# Why does the oxide left on silicon fall off as exp(−const·t²) if the voids grow at constant speed?

## Question

I am trying to model the removal of a thin chemical oxide from Si(100) by heating in vacuum. In my picture the film has small holes (voids) in it and is eaten away at their rims by the reaction

$$\mathrm{Si}+\mathrm{SiO_2}\longrightarrow 2\,\mathrm{SiO(g)}.$$

I am told that if the rim reaction removes $q$ SiO₂ units per unit length and time from a film of thickness $d$, a void grows at the constant speed $v=q/(N_{\rm ox}d)$, and that with $n$ voids per unit area the fraction still covered by oxide is $\exp(-\pi n v^2t^2)$.

Three things bother me. A larger void has more rim, so why doesn't its radius grow faster? When I add up the areas of the voids I get a covered fraction $1-\pi n v^2t^2$, which turns negative, so where does the exponential come from? And when voids run into each other some of their rim disappears, so does the exponential still account correctly for the SiO₂ that has reacted?

I would like to see a full derivation, and what it gives for 0.8 nm of oxide at 750 °C with 10¹⁰ voids per cm².

## Answer

The problem separates into a mass balance, which fixes how fast an oxide edge moves, and a probability calculation, which fixes how much of the surface the moving edges have reached. The exponential is the probability that a given point has no void centre within the distance $vt$.

### Premises and notation

1. **Film.** The substrate is treated as a plane throughout. The oxide has a uniform thickness $d$ and contains $N_{\rm ox}$ SiO₂ formula units per unit volume. A void goes through the whole thickness and has a sharp edge. Away from the edges the film keeps its thickness.
2. **Reaction.** Each element of edge removes the oxide next to it at the rate of $q$ formula units per unit edge length and unit time. The substrate supplies the silicon, the SiO leaves without returning, and no new oxide forms.
3. **Constant rate.** The temperature is constant, and $q$ does not depend on time, on the direction or curvature of the edge, or on the distance to other voids. The same $q$ applies to the edges of merged voids and of isolated oxide islands.
4. **Initial state.** All voids are present at $t=0$ with zero radius, and none appears later. Step 7 treats a finite initial radius.
5. **Randomness.** The void centres are fixed points, placed independently of one another and with uniform probability, with a mean number $n$ per unit area.

The density $n$ counts the original centres, so it stays constant when voids merge. I write $\theta(t)$ for the mean fraction of the surface still covered by oxide. By premise 1 the covered parts hold $N_{\rm ox}d$ units per unit area at all times, so $\theta$ is also the fraction of the original amount of oxide that remains.

### Step 1: the speed of an edge

Take a single circular void of radius $r$. The oxide missing from it amounts to $N_{\rm ox}d\,\pi r^2$ units. Its edge has the length $2\pi r$ and removes $2\pi r q$ units per unit time. Equating the rate of change of the first quantity to the second gives

$$N_{\rm ox}d\;2\pi r\,\frac{\mathrm dr}{\mathrm dt}=2\pi r\,q .$$

The factor $2\pi r$ cancels, leaving

$$\boxed{\,v\equiv\frac{\mathrm dr}{\mathrm dt}=\frac{q}{N_{\rm ox}d}\,}\qquad\text{and}\qquad r(t)=vt, \tag{1}$$

where premise 3 makes $v$ constant and premise 4 fixes $r(0)=0$. The dimensions agree: $q$ is a number per length and time, $N_{\rm ox}d$ is a number per area, and their ratio is a length per time.

This answers your first question. A void of twice the radius consumes oxide twice as fast, but it also has to remove twice as much oxide to advance its edge by a given distance.

The same balance holds locally for an edge of any shape. An element of length $\delta L$ that advances along its normal at the speed $v_\perp$ for a time $\delta t$ uncovers the area $v_\perp\,\delta t\,\delta L$, to first order in $\delta t$. Premise 2 then requires

$$N_{\rm ox}d\;v_\perp\,\delta t\,\delta L=q\,\delta t\,\delta L ,$$

so $v_\perp=v$. Every smooth piece of edge moves into the oxide along its normal at the speed (1).

### Step 2: what happens when voids meet

Consider a point $P$ of the surface. Let $C$ be the void centre nearest to it, at the distance $\rho=|PC|$.

All edges start at centres and move at the speed $v$, so none can reach $P$ before the time $\rho/v$. To see that one does arrive at that time, take any point $Q$ on the straight segment from $C$ to $P$, and any other centre $C'$. The triangle inequality, together with $|PC'|\ge|PC|$, gives

$$|QC'|\;\ge\;|PC'|-|PQ|\;\ge\;|PC|-|PQ|\;=\;|QC| .$$

No other void therefore reaches $Q$ before the one from $C$ does. The edge element that leaves $C$ in the direction of $P$ has oxide ahead of it all the way, and it arrives at the time $\rho/v$. Hence:

> A point is still covered at time $t$ if and only if no void centre lies within the distance $r=vt$ of it.

Equivalently, the bare region is the union of discs of radius $vt$ drawn around all the centres. We may let the discs overlap freely on paper, provided that we count each bare point once.

Two voids show how this construction respects the mass balance. Let their centres be a distance $s$ apart, with $2r>s$, and define the angle $\alpha$ by $\cos\alpha=s/(2r)$. Each circle has lost an arc of angle $2\alpha$ inside the other disc. The remaining edge length and the area of the union are

$$L=4r(\pi-\alpha),\qquad A=2r^2(\pi-\alpha)+\frac s2\sqrt{4r^2-s^2}.$$

The area consists of two circular sectors and the rhombus spanned by the two centres and the two crossing points. Since $\mathrm d\alpha/\mathrm dr=s/\big(r\sqrt{4r^2-s^2}\big)$,

$$\frac{\mathrm dA}{\mathrm dr}=4r(\pi-\alpha)-\frac{2rs}{\sqrt{4r^2-s^2}}+\frac{2rs}{\sqrt{4r^2-s^2}}=L .$$

Multiplying by $N_{\rm ox}d\,v=q$ gives $N_{\rm ox}d\,\mathrm dA/\mathrm dt=qL$, which is the balance of premise 2 for the merged void.

### Step 3: the probability that a point is still covered

Place $M$ centres independently and uniformly on a large surface of area $S$, with $M=nS$. Give the surface periodic boundaries so that all its points are equivalent, and mark a region of area $a$ on it.

One particular centre misses the region with the probability $1-a/S$. By independence, all $M$ miss it with the probability $(1-a/S)^M$. For an unbounded surface we let $M$ and $S$ grow at fixed $n$:

$$p_0(a)=\lim_{M\to\infty}\left(1-\frac{na}{M}\right)^{M}=e^{-na}. \tag{2}$$

By Step 2, the region that has to be empty for $P$ to be covered is the disc of radius $vt$ around $P$, with $a=\pi v^2t^2$.

To turn this probability into an area fraction, define $\chi(P)=1$ where there is oxide and $\chi(P)=0$ where the surface is bare. The covered fraction of an observation window of area $W$ is

$$\theta_W=\frac1W\int_W\chi(P)\,\mathrm d^2P .$$

Averaging over the positions of the centres commutes with the integral. The average of $\chi(P)$ is the probability that $P$ is covered, and it is the same for every $P$. The mean of $\theta_W$ is therefore $p_0(\pi v^2t^2)$:

$$\boxed{\,\theta(t)=\exp\!\left(-\pi n v^2t^2\right)=\exp\!\left[-\pi n\left(\frac{q\,t}{N_{\rm ox}d}\right)^{2}\right]} \tag{3}$$

Under premises 1–5 this holds for all $t\ge0$, before and after the voids merge.

### Step 4: why adding the areas fails

Call the summed disc area per unit surface area

$$\xi=\pi n v^2t^2 .$$

The number $k$ of discs lying over a point equals the number of centres within the distance $vt$ of it. This number has a binomial distribution, and the limit taken in (2) turns it into a Poisson distribution:

$$p_k=\lim_{M\to\infty}\binom Mk\left(\frac{\xi}{M}\right)^{k}\left(1-\frac{\xi}{M}\right)^{M-k}=\frac{\xi^k}{k!}\,e^{-\xi}.$$

Its mean is $\sum_k k\,p_k=\xi$. Your sum of areas thus counts a point $k$ times when $k$ discs lie over it, although the oxide there can be removed just once. The true bare fraction is $\sum_{k\ge1}p_k=1-e^{-\xi}$, and the overcount is

$$\sum_{k\ge2}(k-1)\,p_k=\xi-\left(1-e^{-\xi}\right)=\frac{\xi^2}{2}-\frac{\xi^3}{6}+\dots$$

Your expression $1-\xi$ is the expansion of (3) to first order in $\xi$. It falls short of the covered fraction by this overcount, and it turns negative when $\xi$ exceeds 1.

### Step 5: the mass balance for the whole surface

For your third question, we calculate the length of reacting edge directly and see how much oxide it removes.

There are $n$ circles per unit area, each of circumference $2\pi vt$. A point on one of them borders on oxide if it lies inside none of the other discs. The other $M-1$ centres are independent of the chosen one, so the probability of this is $(1-\xi/M)^{M-1}$, which tends to $e^{-\xi}$. The mean edge length per unit area is therefore

$$\ell(t)=2\pi n v t\;e^{-\pi n v^2t^2}. \tag{4}$$

By premise 2, the number of SiO₂ units removed per unit area up to the time $t$ is the time integral of $q\ell$. With the substitution $\xi'=\pi n v^2t'^2$, for which $\mathrm d\xi'=2\pi n v^2t'\,\mathrm dt'$,

$$\int_0^t q\,\ell(t')\,\mathrm dt'=\frac qv\int_0^{\xi}e^{-\xi'}\,\mathrm d\xi'=N_{\rm ox}d\,\left(1-e^{-\xi}\right).$$

The right-hand side is $N_{\rm ox}d\,(1-\theta)$, the amount missing according to (3). The edge calculation and the area calculation agree at every time. In differential form,

$$\frac{\mathrm d\theta}{\mathrm dt}=-v\,\ell=-2\pi n v^2t\;\theta . \tag{5}$$

The factor $t$ describes the lengthening of the circles, and the factor $\theta$ is the share of their length that still borders on oxide.

### Step 6: the time scale and the SiO signal

Define a length and a time by

$$\lambda=\frac1{\sqrt{\pi n}},\qquad \tau=\frac{\lambda}{v}=\frac{N_{\rm ox}d}{q\sqrt{\pi n}} . \tag{6}$$

A disc of radius $\lambda$ contains one centre on average, and $\tau$ is the time an edge takes to travel that far. Equation (3) becomes $\theta=e^{-(t/\tau)^2}$, so the covered fraction falls to a chosen value $f$ at

$$t_f=\tau\sqrt{\ln(1/f)} . \tag{7}$$

At fixed $q$ and $N_{\rm ox}$, each such time is proportional to $d$ and to $n^{-1/2}$. Taking two logarithms gives

$$\ln(-\ln\theta)=2\ln(t/\tau),$$

a straight line of slope 2 against the logarithm of time. The curve $\theta(t)$ determines the product $nv^2$. To obtain $v$ from it you need $n$ separately, and to obtain $q$ you also need $N_{\rm ox}d$.

Each SiO₂ unit yields two SiO molecules, so the number of molecules leaving per unit area and time is

$$J(t)=2q\,\ell(t)=\frac{4N_{\rm ox}d}{\tau}\,\frac t\tau\,e^{-(t/\tau)^2}. \tag{8}$$

Its time derivative is proportional to $(1-2t^2/\tau^2)\,e^{-(t/\tau)^2}$. The flux thus starts from zero and passes through a maximum at

$$t_{\rm p}=\frac{\tau}{\sqrt2},\qquad \theta(t_{\rm p})=e^{-1/2},\qquad J_{\rm p}=2\sqrt{\frac2e}\;\frac{N_{\rm ox}d}{\tau}. \tag{9}$$

This peak occurs at constant temperature and constant $q$, because the total edge length first grows and then shrinks. The integral of (8) over all times is $2N_{\rm ox}d$, two molecules for each unit originally in the film.

### Step 7: finite initial radius and finite window

**Initial radius.** Suppose the voids start as discs of a common radius $r_0$ around the same random centres. The edges still move at the speed $v$, so the argument of Step 2 applies with $r=r_0+vt$, and (2) gives

$$\theta_{r_0}(t)=\exp\!\left[-\pi n\,(r_0+vt)^2\right]=\theta\!\left(t+\frac{r_0}{v}\right).$$

The curve is shifted to earlier times by $r_0/v$. By (5) and (8), $|\mathrm d\theta/\mathrm dt|=J/(2N_{\rm ox}d)$, and by (9) its largest value is $\sqrt{2/e}/\tau$. The mean value theorem then gives

$$0\le\theta(t)-\theta_{r_0}(t)\le\sqrt{\frac2e}\;\frac{r_0}{\lambda}. \tag{10}$$

A negligible initial radius therefore means $r_0\ll\lambda$.

**Finite window.** Equation (3) is a mean over arrangements of the centres, whereas a sample has one arrangement. The variance of its covered fraction is

$$\sigma_W^2=\frac1{W^2}\int_W\!\int_W\left[\langle\chi(P)\chi(P')\rangle-\theta^2\right]\mathrm d^2P\,\mathrm d^2P' ,$$

where the angle brackets denote the mean. Both points are covered if the union of the two discs of radius $r=vt$ around them contains no centre. For $|PP'|\ge2r$ the discs do not overlap, (2) gives $\langle\chi(P)\chi(P')\rangle=\theta^2$, and the integrand vanishes. For closer points, the probability that both are covered cannot exceed $\theta$, so the integrand is at most $\theta(1-\theta)$. For each $P$ these closer points fill an area of at most $4\pi r^2$. Using $\pi r^2=\xi/n$ and $\xi e^{-\xi}\le1/e$,

$$\sigma_W^2\le\frac{4\pi r^2\,\theta(1-\theta)}{W}\le\frac{4\,\xi e^{-\xi}}{nW}\le\frac{4}{e\,nW}. \tag{11}$$

A single window follows (3) with a standard deviation of at most $2/\sqrt{e\,nW}$, where $nW$ is the mean number of centres in it.

### Numerical illustration

Take your oxide on Si(100), with $d$ = 0.8 nm and $n$ = 10¹⁰ cm⁻², held at 750 °C. For the model film I assume $N_{\rm ox}$ = 2 × 10²² cm⁻³. The temperature enters through $q$, for which I assume 1 SiO₂ unit per nanometre of edge per second at this temperature. Both are round model parameters, so the following results belong to the model and are not measured properties of a chemical oxide.

The film holds $N_{\rm ox}d$ = 1.60 × 10¹⁵ units per cm². Equation (1) gives the edge speed $v$ = 0.0625 nm/s, and (6) gives $\lambda$ = 56.4 nm and $\tau$ = 903 s. Equations (1), (3) and (8) then give:

| $t$ (s) | radius $vt$ (nm) | added areas, $1-\xi$ | covered fraction $\theta$ | SiO flux $J$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 300 | 18.8 | 0.890 | 0.895 | 2.11 × 10¹² |
| 600 | 37.5 | 0.558 | 0.643 | 3.03 × 10¹² |
| 900 | 56.2 | 0.006 | 0.370 | 2.62 × 10¹² |
| 1200 | 75 | -0.767 | 0.171 | 1.61 × 10¹² |
| 1800 | 112 | -2.976 | 0.019 | 2.65 × 10¹¹ |

The estimate from added areas is negative in the last two rows, where $t>\tau$.

The two curves start together and then separate as the voids overlap: the estimate from added areas, $1-\xi$, crosses zero at $\tau$ = 903 s, when the true covered fraction $\theta=e^{-\xi}$ is still 0.368. Both are plotted against time for $n$ = 10¹⁰ cm⁻² and $v$ = 0.0625 nm/s. The vertical gap between them is the overcount of Step 4.

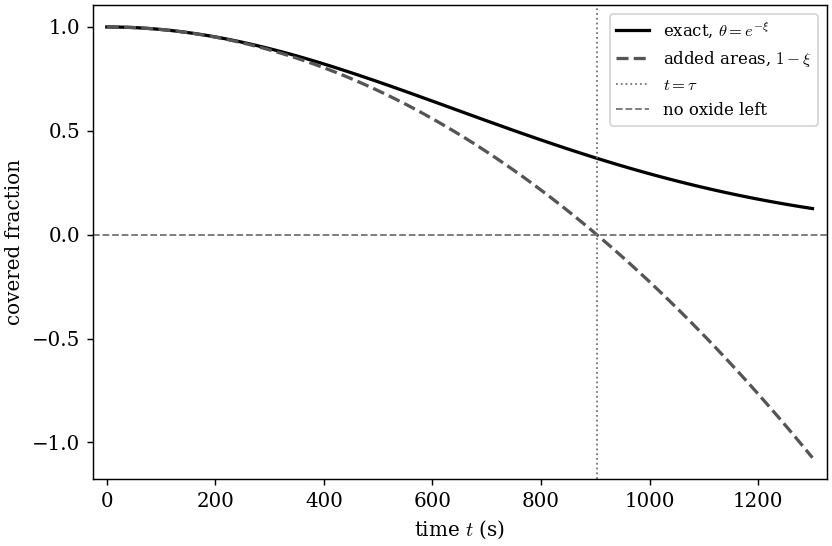

An assumed initial radius of 1 nm would advance the curve by 16 s and, by (10), lower $\theta$ by no more than 0.0152. A window of 10⁻⁶ cm² contains 10000 centres on average, so by (11) the standard deviation of its covered fraction is at most 0.0121.

By (9), the SiO flux peaks after 638 s at 3.04 × 10¹² molecules per cm² and second, when the covered fraction is 0.607. The whole process releases 3.20 × 10¹⁵ molecules per cm². By (7), half of the oxide is gone after 752 s, and the covered fraction has fallen to 0.01 after 1940 s.